\textbf{Student.} I have three wafers. Each has a boron implant above a buried Si:C layer and, below that layer, a sink that collects silicon self-interstitials. The substitutional carbon concentration is $C_s=10^{19}\ \mathrm{cm^{-3}}$ in all three. The layer of interest is 20 nm thick, and the other two are a thinner and a thicker version of it. For each I know the transmission $T$: the number of interstitials leaving the bottom face during the anneal, divided by the number entering the top face, both counted net. The data are made for the exercise and rounded as readings are.

\begin{center}
\begin{tabular}{ccc}
wafer $n$ & thickness $L_n$ (nm) & transmission $T_n$ \\
\hline
1 & 10 & 0.163 \\
2 & 20 & 0.0230 \\
3 & 30 & 0.00338
\end{tabular}
\end{center}

Each transmission has an independent relative standard error $\sigma_T=3\,\%$. The thicknesses share one scale error, $\sigma_h=2\,\%$, and the carbon concentrations share one calibration error, $\sigma_C=10\,\%$. These two are independent of each other and of the readings. The entering dose is $10^{11}\ \mathrm{cm^{-2}}$ on each wafer. I am to find the capture radius of a carbon atom, but I have neither the interstitial diffusivity nor the anneal time. How can that be enough?

\textbf{Lecturer.} Write down the model and see which quantities survive. Let $x$ be depth, with the top face of the layer at $x=0$ and the bottom face at $x=L$. Let $C(x,t)$ be the excess interstitial concentration and $J=-D_I\,\partial C/\partial x$ the flux, positive downward. We assume that $D_I$ is the same at all depths, that there is no drift, and that capture by carbon is the sole reaction in the layer. Capture is irreversible and unsaturated: a trapped interstitial does not return, and $C_s$ stays uniform and constant.

Treat each carbon atom as an independent absorbing sphere of radius $a$. At distance $r$ from it the stationary concentration is $C\,(1-a/r)$, so the current into the sphere is $4\pi r^2D_I\,Ca/r^2=4\pi aD_IC$. With $C_s$ such spheres per unit volume,
\begin{equation}\label{eq:rd}
\frac{\partial C}{\partial t}=D_I\frac{\partial^2C}{\partial x^2}-4\pi aD_IC_s\,C .
\end{equation}
In a steady state $D_I$ divides out. With primes for derivatives in $x$,
\begin{equation}\label{eq:lambda}
C''=\frac{C}{\lambda^2},\qquad \lambda=(4\pi aC_s)^{-1/2}.
\end{equation}
Put a perfect sink at the bottom face, $C(L)=0$. Then $C$ is proportional to $\sinh[(L-x)/\lambda]$ and $J$ to $\cosh[(L-x)/\lambda]$, so
\begin{equation}\label{eq:T}
T=\frac{J(L)}{J(0)}=\frac{1}{\cosh u},\qquad u=\frac{L}{\lambda}.
\end{equation}

\textbf{Student.} A faster interstitial spends less time in the layer. Why does it not get through more often?

\textbf{Lecturer.} It also finds the traps faster. Its lifetime is $1/(4\pi aD_IC_s)$, the diffusion time across the layer is $L^2/D_I$, and the second divided by the first is $u^2$ for any $D_I$. You do not need the diffusivity, and these readings cannot give it to you.

\textbf{Student.} But an anneal is not a steady state. The implant damage releases a burst of interstitials, and $D_I$ changes during the temperature ramp.

\textbf{Lecturer.} Then let $D_I$ depend on time. Keep $a$ constant, and assume that there are no free excess interstitials at $x>0$ before the anneal or after it. Define, with integrals over the whole anneal,
\begin{equation}
\Theta(x)=\int D_IC\,dt,\qquad \Phi(x)=\int J\,dt=-\Theta'(x).
\end{equation}
Here $\Phi$ is the net dose that crosses depth $x$. Integrate Eq.~\eqref{eq:rd} over time. The left side gives zero, and what remains is $\Theta''=\Theta/\lambda^2$ with $\Theta(L)=0$. That is the steady problem again, so $\Phi(L)/\Phi(0)=1/\cosh u$ whatever the shape of the burst. The anneal time has dropped out as well.

\textbf{Student.} Could I take the incident dose from a control wafer without carbon?

\textbf{Lecturer.} That would be a different ratio, because the carbon changes the dose drawn into the layer. Suppose $\Theta(0)$ is the same on both wafers. The transmitted dose is $\Theta(0)/(\lambda\sinh u)$ with carbon and $\Theta(0)/L$ without it, and their ratio is $u/\sinh u$. In Eq.~\eqref{eq:T} the incident flux is the net flux into the very layer under test, which is how your readings are defined.

\textbf{Student.} Then one wafer is enough. I invert Eq.~\eqref{eq:T},
\begin{equation}\label{eq:one}
u=\operatorname{arcosh}\frac1T,\qquad a=\frac{u^2}{4\pi C_sL^2},
\end{equation}
and wafer 2 gives $u=4.47$ and $a=0.397$ nm. Why bother with the others?

\textbf{Lecturer.} Attach an error first. We work to first order in all errors and write $\epsilon=\delta T/T$. Differentiating $\ln T=-\ln\cosh u$ gives $\epsilon=-\tanh u\,\delta u$, hence
\begin{equation}\label{eq:oneerr}
\frac{\delta a}{a}=-\frac{2\epsilon}{u\tanh u}-2\frac{\delta L}{L}-\frac{\delta C_s}{C_s}.
\end{equation}
For wafer 2 the reading contributes $1.3\,\%$ to the error of $a$. Now do wafer 1.

\textbf{Student.} It gives $a=0.498$ nm, with $2.4\,\%$ from the reading. The carbon is uncertain by $10\,\%$, and the thickness error counts twice. Is that not agreement enough?

\textbf{Lecturer.} Those two errors are common to both wafers and cancel in the ratio of the radii. The logarithm of that ratio is $0.227$, and the two reading errors, added in quadrature, give it a standard error of $0.028$. It lies $8.2$ standard errors from zero, so Eq.~\eqref{eq:T} with a single radius does not describe both readings.

Relax one premise. Let the perfect sink lie an unknown distance $d$ below the layer, the same on all wafers, behind carbon-free silicon with the same $D_I$. In that spacer $\Theta$ is linear and vanishes at $x=L+d$. Continuity of $\Theta$ and $\Theta'$ then requires $\Theta(L)=-d\,\Theta'(L)$. With $\beta=d/\lambda$, the solution in the layer is
\begin{equation}\label{eq:theta}
\Theta(x)=\lambda\,\Phi(L)\left[\sinh\frac{L-x}{\lambda}+\beta\cosh\frac{L-x}{\lambda}\right],
\end{equation}
and $\Phi(0)=-\Theta'(0)$ gives
\begin{equation}\label{eq:Td}
\frac1T=\cosh u+\beta\sinh u .
\end{equation}
For $d=0$ this is Eq.~\eqref{eq:T}. For $d>0$ the transmission is lower. Equation~\eqref{eq:one} attributes the extra loss to a larger radius and so overestimates $a$.

\textbf{Student.} Now I have two unknowns inside hyperbolic functions. How do I know that the solution is unique?

\textbf{Lecturer.} Your thicknesses are $L_n=nh$ with $h=10$ nm. Put $v=h/\lambda$ and $p_n=1/T_n=\cosh nv+\beta\sinh nv$, so that $p_0=1$. The addition theorems give
\begin{equation}\label{eq:rec}
p_{n+1}+p_{n-1}=2p_n\cosh v ,
\end{equation}
in which $\beta$ does not appear. Take $n=1$, and then solve the expression for $p_1$ for $\beta$:
\begin{equation}\label{eq:inv}
\cosh v=\frac{p_2+1}{2p_1},\qquad \beta=\frac{p_1-\cosh v}{\sinh v}.
\end{equation}
Since $\cosh v$ increases for $v>0$, there is one solution if the first fraction exceeds 1. It has $d\ge0$ if $p_1\ge\cosh v$.

\textbf{Student.} Both conditions hold: $p_1=6.13$ and $p_2=43.5$ give $\cosh v=3.62$. Then $v=1.96$, $\beta=0.720$, and
\begin{equation}
\begin{aligned}
\lambda&=h/v=5.10\ \mathrm{nm},\\
a&=\frac{v^2}{4\pi C_sh^2}=0.306\ \mathrm{nm},\\
d&=\beta\lambda=3.67\ \mathrm{nm}.
\end{aligned}
\end{equation}
But what has the second parameter cost me in precision?

\textbf{Lecturer.} Use $\delta p_n/p_n=-\epsilon_n$ and take the logarithmic differential of the first relation in Eq.~\eqref{eq:inv}:
\begin{equation}\label{eq:dv}
\delta v=(\epsilon_1-w\epsilon_2)\coth v,\qquad w=\frac{p_2}{p_2+1}.
\end{equation}
Write $\eta=\delta h/h$ and $\kappa=\delta C_s/C_s$. Then $\delta\lambda/\lambda=\eta-\delta v/v$, and
\begin{equation}\label{eq:da}
\frac{\delta a}{a}=B(\epsilon_1-w\epsilon_2)-2\eta-\kappa,\qquad B=\frac{2\coth v}{v}.
\end{equation}
The four errors are independent, so their variances add:
\begin{equation}
\left(\frac{\sigma_a}{a}\right)^2=B^2(1+w^2)\sigma_T^2+4\sigma_h^2+\sigma_C^2 .
\end{equation}
With $B=1.06$ and $w=0.978$, the readings now contribute $4.5\,\%$, against $1.3\,\%$ in the one-parameter inversion of wafer 2. The thickness scale contributes $4.0\,\%$, and the total is $12\,\%$. The carbon calibration is the largest term. It enters at full weight because $a$ and $C_s$ occur in Eq.~\eqref{eq:rd} as a product, which no number of transmission readings can separate.

For the spacer, differentiate $p_1=\cosh v+\beta\sinh v$:
\begin{equation}
\delta\beta=-\frac{p_1\epsilon_1}{\sinh v}-(1+\beta\coth v)\,\delta v .
\end{equation}
Insert this and Eq.~\eqref{eq:dv} into the differential of $d=\beta h/v$. With $K=1+\beta\coth v+\beta/v$,
\begin{equation}\label{eq:dd}
\begin{aligned}
\delta d&=-\lambda(A_1\epsilon_1-A_2\epsilon_2)+\eta\,d,\\
A_1&=\frac{p_1}{\sinh v}+K\coth v,\qquad A_2=Kw\coth v .
\end{aligned}
\end{equation}
Here $A_1=3.96$ and $A_2=2.15$, and the variance is $\sigma_d^2=\lambda^2(A_1^2+A_2^2)\sigma_T^2+d^2\sigma_h^2$.

\textbf{Student.} So the parameters of the model are
\begin{equation}
\begin{aligned}
\lambda&=(5.10\pm0.15)\ \mathrm{nm},\\
a&=(0.31\pm0.04)\ \mathrm{nm},\\
d&=(3.7\pm0.7)\ \mathrm{nm}.
\end{aligned}
\end{equation}
May I treat the errors of $a$ and $d$ as independent?

\textbf{Lecturer.} No, they come from the same readings. Multiply Eqs.~\eqref{eq:da} and \eqref{eq:dd} and average:
\begin{equation}
\left\langle\frac{\delta a}{a}\,\delta d\right\rangle=-\lambda B(A_1+wA_2)\sigma_T^2-2d\,\sigma_h^2 .
\end{equation}
Dividing by $(\sigma_a/a)\,\sigma_d$ gives a correlation coefficient of $-0.40$. With the reading errors alone it would be $-0.96$. A larger radius and a more distant sink both lower the transmission, so an error in one is compensated by an opposite error in the other.

\textbf{Student.} That makes me distrust $d$. What if all my transmissions are off by a common factor, contrary to the stated errors?

\textbf{Lecturer.} Set $\epsilon_1=\epsilon_2=g$ and $\eta=\kappa=0$ in the same two equations:
\begin{equation}
\frac{\delta a}{a}=\frac{Bg}{p_2+1},\qquad \delta d=-\lambda(A_1-A_2)\,g .
\end{equation}
Readings too high by $10\,\%$ shift $a$ by $0.24\,\%$ and $d$ by $-0.92$ nm. The first shift is less than a tenth of the standard error of $a$, while the second exceeds the standard error of $d$. The spacer thickness therefore rests on the premise that the two doses are calibrated alike. The radius is far less sensitive to that premise, because a common factor cancels in the ratio $p_2/p_1$ that dominates $\cosh v$.

\textbf{Student.} Still, two parameters reproduce two readings by construction. Nothing has tested the model.

\textbf{Lecturer.} We have not used wafer 3. Equation~\eqref{eq:rec} with $n=2$ predicts
\begin{equation}
p_3=\frac{p_2(p_2+1)}{p_1}-p_1 ,
\end{equation}
and the relative error of the predicted transmission is
\begin{equation}
\epsilon_3^{\mathrm{pred}}=\frac{p_2(2p_2+1)}{p_1p_3}\,\epsilon_2-\frac{p_3+2p_1}{p_3}\,\epsilon_1 .
\end{equation}
Neither the thickness scale nor the carbon calibration enters. The prediction is $T_3=0.00324$ with a standard error of $6.8\,\%$, and you read $0.00338$. Adding the error of that reading in quadrature, the logarithms of the two differ by $0.59$ standard errors. The model passes this test.

\textbf{Student.} One more premise can be checked. Every capture uses up a carbon atom, yet we held $C_s$ constant.

\textbf{Lecturer.} Count the captures. The time integral of the trapping term in Eq.~\eqref{eq:rd} is $N(x)=\Theta(x)/\lambda^2$ per unit volume. By Eq.~\eqref{eq:theta} it is largest at the top face, where
\begin{equation}
\frac{N(0)}{C_s}=\frac{\Phi(0)}{\lambda C_s}\,\frac{\tanh u+\beta}{1+\beta\tanh u}.
\end{equation}
In the last fraction the denominator exceeds the numerator by $(1-\beta)(1-\tanh u)$, which is positive for your $\beta<1$. The unsaturated premise is thus met when $\Phi(0)\ll\lambda C_s=5.1 \times 10^{12}\ \mathrm{cm^{-2}}$. At your entering dose the model uses up no more than $2.0\,\%$ of the carbon at any depth.

\textbf{Student.} Then what would the 20 nm layer transmit with the perfect sink directly at its bottom face?

\textbf{Lecturer.} Return to Eq.~\eqref{eq:T} with $u=2v$:
\begin{equation}
T_\ast=\frac{1}{\cosh2v},\qquad \frac{\delta T_\ast}{T_\ast}=-2\tanh 2v\;\delta v .
\end{equation}
Take the error from Eq.~\eqref{eq:dv}, which gives $\sigma_v=\sigma_T\sqrt{1+w^2}\,\coth v=0.044$. The errors of $a$, $C_s$ and $L$ must not be added as if independent, since $\eta$ and $\kappa$ cancel in $u^2=4\pi aC_sL^2$. The result is $T_\ast=(4.0\pm0.3)\,\%$. That is $1.7$ times the reading on wafer 2, and it holds for any interstitial diffusivity.

The transmission $T$ is plotted against the layer thickness $L$ at $C_s=10^{19}\ \mathrm{cm^{-3}}$, together with your three readings. The curve with $a=0.306$ nm and $d=3.67$ nm is fixed by wafers 1 and 2 and meets wafer 3 within its error, while the same radius with $d=0$ gives the upper curve, which passes through $T_\ast$ at $L=20$ nm. The curve with $d=0$ and $a=0.397$ nm, from wafer 2 alone, falls too steeply: it passes above the reading on wafer 1 and below that on wafer 3.

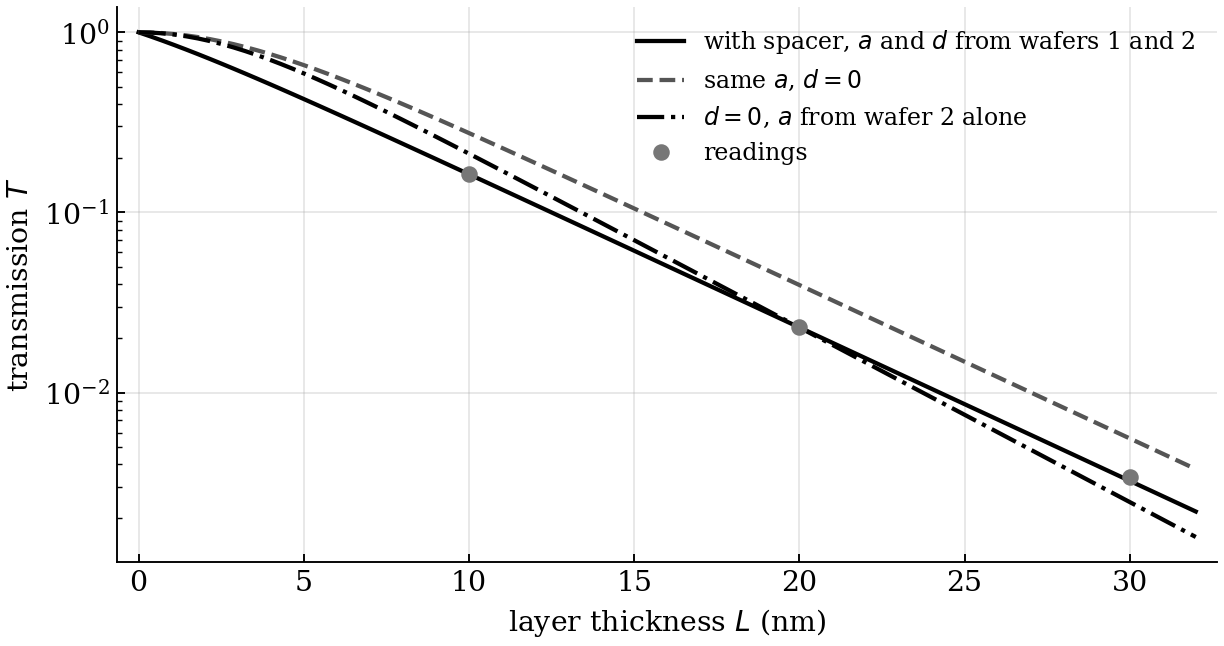

